# Polyad numbers and resonance constants of a C₂H₂ model from its spectra

## Model

We assume a vibrational model of C₂H₂ with $N=5$ modes of species $\Sigma_g^+,\Sigma_g^+,\Sigma_u^+,\Pi_g,\Pi_u$ and degeneracies $d=(1,1,1,2,2)$. Rotation is left out, and energies are in cm⁻¹ above the ground state. The stretches have annihilation operators $a_1,a_2,a_3$. Each bend ($r=4,5$) has two circular components with operators $a_{r\pm}$ and occupations $n_{r\pm}$, so that $v_r=n_{r+}+n_{r-}$. The vibrational angular momentum is $\ell=\sum_{r=4,5}(n_{r+}-n_{r-})$, the parity is $(-1)^{v_3+v_5}$, and reflection in a plane containing the axis exchanges $+$ and $-$.

The effective Hamiltonian is

$$H_{\rm eff}=H_0+\sum_k\left(T_k+T_k^\dagger\right),\qquad [v_r,T_k]=m_r(k)\,T_k .$$

$H_0$ commutes with every $v_r$, and each term conserves $\ell$, parity and reflection symmetry. The resonance operator $T_k$ shifts the quantum numbers by the integer vector $m(k)$. We infer these vectors, the conserved numbers and the matrix elements from the data below.

## Data

All data are made for the exercise, so the results belong to the model and not to the real molecule. A calculation reports these directly coupled pairs of zero-order states, one for each retained operator:

| $k$ | $v$ | $v'$ |
|---|---|---|
| 1 | (1,0,0,0,0) | (0,1,0,2,0) |
| 2 | (0,1,0,2,0) | (0,1,0,0,2) |
| 3 | (0,0,1,0,0) | (0,1,0,1,1) |
| 4 | (2,0,0,0,0) | (0,0,2,0,0) |

Two spectra give line positions $E_i$ and intensities $I_i$, the latter reduced to relative squared transition moments from the ground state:

| Spectrum | $E_i$ (cm⁻¹) | $I_i$ |
|---|---|---|
| Raman | 3220.3 | 4.6 |
| Raman | 3366.0 | 100 |
| Raman | 3413.7 | 0.71 |
| IR | 3280.7 | 57 |
| IR | 3295.3 | 100 |

Each position has a standard error $\sigma_E$ of 0.1 cm⁻¹, and each intensity a relative standard error $\eta$ of 3 %. All errors are independent and include rounding.

## Step 1: conserved numbers

For $P=\sum_r p_rv_r$, the commutation rule and its adjoint give

$$[P,H_{\rm eff}]=\sum_k \big(p\cdot m(k)\big)\left(T_k-T_k^\dagger\right).$$

Thus $P$ is conserved if $p\cdot m(k)=0$ for all $k$. The converse holds when the vectors $\pm m(k)$ are all distinct, because the terms then connect different pairs of states. By the rank–nullity theorem, vectors of rank $R$ leave $N-R$ independent conserved linear combinations of the $v_r$, the polyad numbers.

The differences $m=v-v'$ are

$$m(1)=(1,-1,0,-2,0),\qquad m(2)=(0,0,0,2,-2),$$

$$m(3)=(0,-1,1,-1,-1),\qquad m(4)=(2,0,-2,0,0).$$

The first three require $p_1=p_2+2p_4$, $p_5=p_4$ and $p_3=p_2+p_4+p_5$. The fourth adds nothing, since $m(4)=2m(1)+m(2)-2m(3)$. Hence $R=3$, and the solutions form the plane

$$p=(\alpha+2\beta,\ \alpha,\ \alpha+2\beta,\ \beta,\ \beta).$$

Choosing $(\alpha,\beta)=(1,0)$ and $(3,1)$ as its basis gives

$$N_s=v_1+v_2+v_3,\qquad N_r=5v_1+3v_2+5v_3+v_4+v_5 .$$

## Step 2: block sizes

If all $p_r$ are positive integers, $v_r\le P/p_r$ and each block of fixed $P$ is finite. Every oscillator component contributes a geometric series $1+t^{p_r}+t^{2p_r}+\dots$, so the block size is the coefficient of $t^P$ in

$$\prod_r\left(1-t^{p_r}\right)^{-d_r}.$$

$N_r$ meets this condition, whereas $N_s$ leaves the bends unbounded. Letting $s$ count $N_s$ and $t$ count $N_r$ gives

$$G(s,t)=\frac{1}{(1-st^5)^2(1-st^3)(1-t)^4}.$$

The coefficient of $t^5$ at $s=1$ shows that $N_r=5$ holds 68 states. The coefficient of $st^5$ shows that 12 of them have $N_s=1$. These are $\nu_1$, $\nu_3$, and $\nu_2$ with two bending quanta. Six have $\ell=\pm2$. The six with $\ell=0$ split into

- a $\Sigma_g^+$ triad: $\nu_1$, $\nu_2+2\nu_4$, $\nu_2+2\nu_5$;
- a $\Sigma_u^+$ dyad: $\nu_3$ and the reflection-even combination of $\nu_2+\nu_4+\nu_5$;
- one $\Sigma_u^-$ state, the reflection-odd combination.

We assume that each spectrum has a single zero-order state with a nonzero transition moment: $\nu_1$ for Raman and $\nu_3$ for IR. Its intensity stays within its symmetry block, so we assign the three Raman lines to the triad and the two IR lines to the dyad.

## Step 3: inversion

We assume operators of lowest order with real constants:

$$T_1=K_1a_1^\dagger a_2a_{4+}a_{4-},\qquad T_2=K_2a_{4+}^\dagger a_{4-}^\dagger a_{5+}a_{5-},$$

$$T_3=K_3a_3^\dagger a_2(a_{4+}a_{5-}+a_{4-}a_{5+}),\qquad T_4=K_4a_1^{\dagger2}a_3^2 .$$

$T_4$ and its adjoint vanish for $N_s=1$, so these spectra leave $K_4$ undetermined. Numbered $|0\rangle,|1\rangle,\dots$ in the order listed above, the states of each block form a chain. Its matrix $H$ has diagonal elements $\varepsilon_n$ and couplings $b_n=\langle n-1|H|n\rangle$. The triad has $b_1=K_1$ and $b_2=K_2$. The dyad has $b_1=\sqrt2K_3$, because both terms of $T_3$ act on the normalised even combination.

Within each spectrum, $w_i=I_i/\sum_jI_j$ is the weight of $|0\rangle$ in eigenstate $i$. Therefore

$$\langle f\rangle\equiv\sum_iw_if(E_i)=\langle0|f(H)|0\rangle .$$

Define monic polynomials by $q_{-1}=0$, $q_0=1$ and

$$q_{n+1}(E)=(E-\varepsilon_n)\,q_n(E)-b_n^2\,q_{n-1}(E).$$

Induction gives $q_n(H)|0\rangle=b_1\cdots b_n|n\rangle$, and $q_L(H)|0\rangle=0$ for a chain of $L$ states. The polynomials are thus orthogonal under $\langle\cdot\rangle$. With $h_n=\langle q_n^2\rangle$,

$$\varepsilon_n=\frac{\langle Eq_n^2\rangle}{h_n},\qquad b_n^2=\frac{h_n}{h_{n-1}} .$$

Alternating these formulas with the recurrence converts $L$ positions and $L-1$ independent weights into the $2L-1$ matrix elements. Changing the signs of basis states reverses any $b_n$ without altering the spectrum, so the data fix the magnitudes $|K_k|$ and leave the signs open.

## Step 4: errors in the spectra

We work to first order in the errors. Since $\delta w_i=w_i(\delta\ln I_i-\sum_jw_j\,\delta\ln I_j)$, the average of a fixed function changes by

$$D[f]=\sum_iw_i\Big\{f'(E_i)\,\delta E_i+\big(f(E_i)-\langle f\rangle\big)\,\delta\ln I_i\Big\}.$$

The polynomials change too. As $q_n$ is monic, $\delta q_n$ has degree below $n$ and is orthogonal to $q_n$, whence $\delta h_n=D[q_n^2]$.

Next, $q_n=E^n-S_nE^{n-1}+\dots$ with $S_n=\varepsilon_0+\dots+\varepsilon_{n-1}$. Varying $\langle q_nq_{n-1}\rangle=0$ gives $h_{n-1}\,\delta S_n=D[q_nq_{n-1}]$. Each parameter $\theta$ therefore obeys $\delta\theta=D[F_\theta]$, with

$$F_{\varepsilon_n}=\frac{q_{n+1}q_n}{h_n}-\frac{q_nq_{n-1}}{h_{n-1}},\qquad F_{|b_n|}=\frac{|b_n|}{2}\left(\frac{q_n^2}{h_n}-\frac{q_{n-1}^2}{h_{n-1}}\right),$$

where the second term of $F_{\varepsilon_0}$ is absent. Both functions have zero average, so independent errors add to

$$\sigma_\theta^2=\sigma_E^2\sum_iw_i^2F_\theta'(E_i)^2+\eta^2\sum_iw_i^2F_\theta(E_i)^2 .$$

The inferred parameters and the square roots of these two terms, all in cm⁻¹, are:

| Parameter | Value | Error from positions | Error from intensities |
|---|---|---|---|
| $\varepsilon(\nu_1)$ | 3359.96 | 0.10 | 0.25 |
| $\varepsilon(\nu_2+2\nu_4)$ | 3230.03 | 0.10 | 0.23 |
| $\varepsilon(\nu_2+2\nu_5)$ | 3410.01 | 0.09 | 0.14 |
| $\lvert K_1\rvert$ | 30.10 | 0.03 | 0.58 |
| $\lvert K_2\rvert$ | 24.81 | 0.09 | 0.49 |
| $\varepsilon(\nu_3)$ | 3290.00 | 0.07 | 0.14 |
| $\varepsilon(\nu_2+\nu_4+\nu_5)$ | 3286.00 | 0.07 | 0.14 |
| $\lvert K_3\rvert$ | 4.96 | 0.05 | 0.03 |

The intensities contribute the larger error to $|K_1|$ and $|K_2|$, and the positions the larger error to $|K_3|$. For the dyad, with splitting $\Delta=E_2-E_1$, the formulas reduce to

$$|K_3|=\Delta\sqrt{\frac{w_1w_2}{2}},\qquad \left(\frac{\sigma_{K_3}}{K_3}\right)^2=\frac{2\sigma_E^2}{\Delta^2}+\frac{\eta^2(w_2-w_1)^2}{2},$$

so the intensity term vanishes for equally strong lines.

Around this zero the intensity term stays below the constant position term for $I_1/I_2$ between 0.37 and 2.7. The figure shows both terms and their sum, the relative variance of $|K_3|$, against this intensity ratio at fixed $\Delta$ = 14.6 cm⁻¹, $\sigma_E$ = 0.1 cm⁻¹ and $\eta$ = 3 %. The given IR lines, with a ratio of 0.57, lie inside the range where the positions dominate.

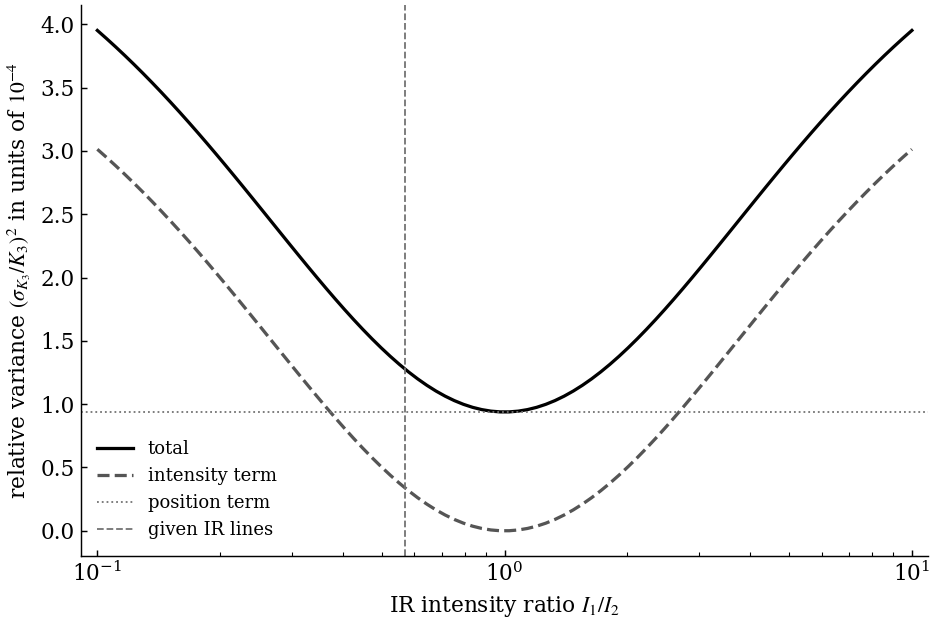

The parameter errors are correlated. The three triad energies sum to the trace $\sum_iE_i$, in which the intensity errors cancel, leaving an error $\sqrt3\,\sigma_E$ of 0.17 cm⁻¹.

## Step 5: errors in the list of pairs

An error in the list reaches the polyad numbers through the span of the vectors. The linear relation in Step 1 involves all four with nonzero coefficients, so any three span the same space. Overlooking one pair therefore leaves $N_s$ and $N_r$ unchanged.

An added vector outside that span removes one conserved number. A reported coupling of $\nu_2$ to $2\nu_4$, with $m=(0,1,0,-2,0)$, would impose $\alpha=2\beta$ and leave

$$N_r-N_s=4v_1+2v_2+4v_3+v_4+v_5 .$$

Its coefficients are positive, so the blocks stay finite. The block containing $\nu_1$ and $\nu_3$ would merge $(N_s,N_r)=(0,4)$, $(1,5)$ and $(2,6)$. Its size, the coefficient of $t^4$ in $(1-t^4)^{-2}(1-t^2)^{-1}(1-t)^{-4}$, would be 48 states in place of 12.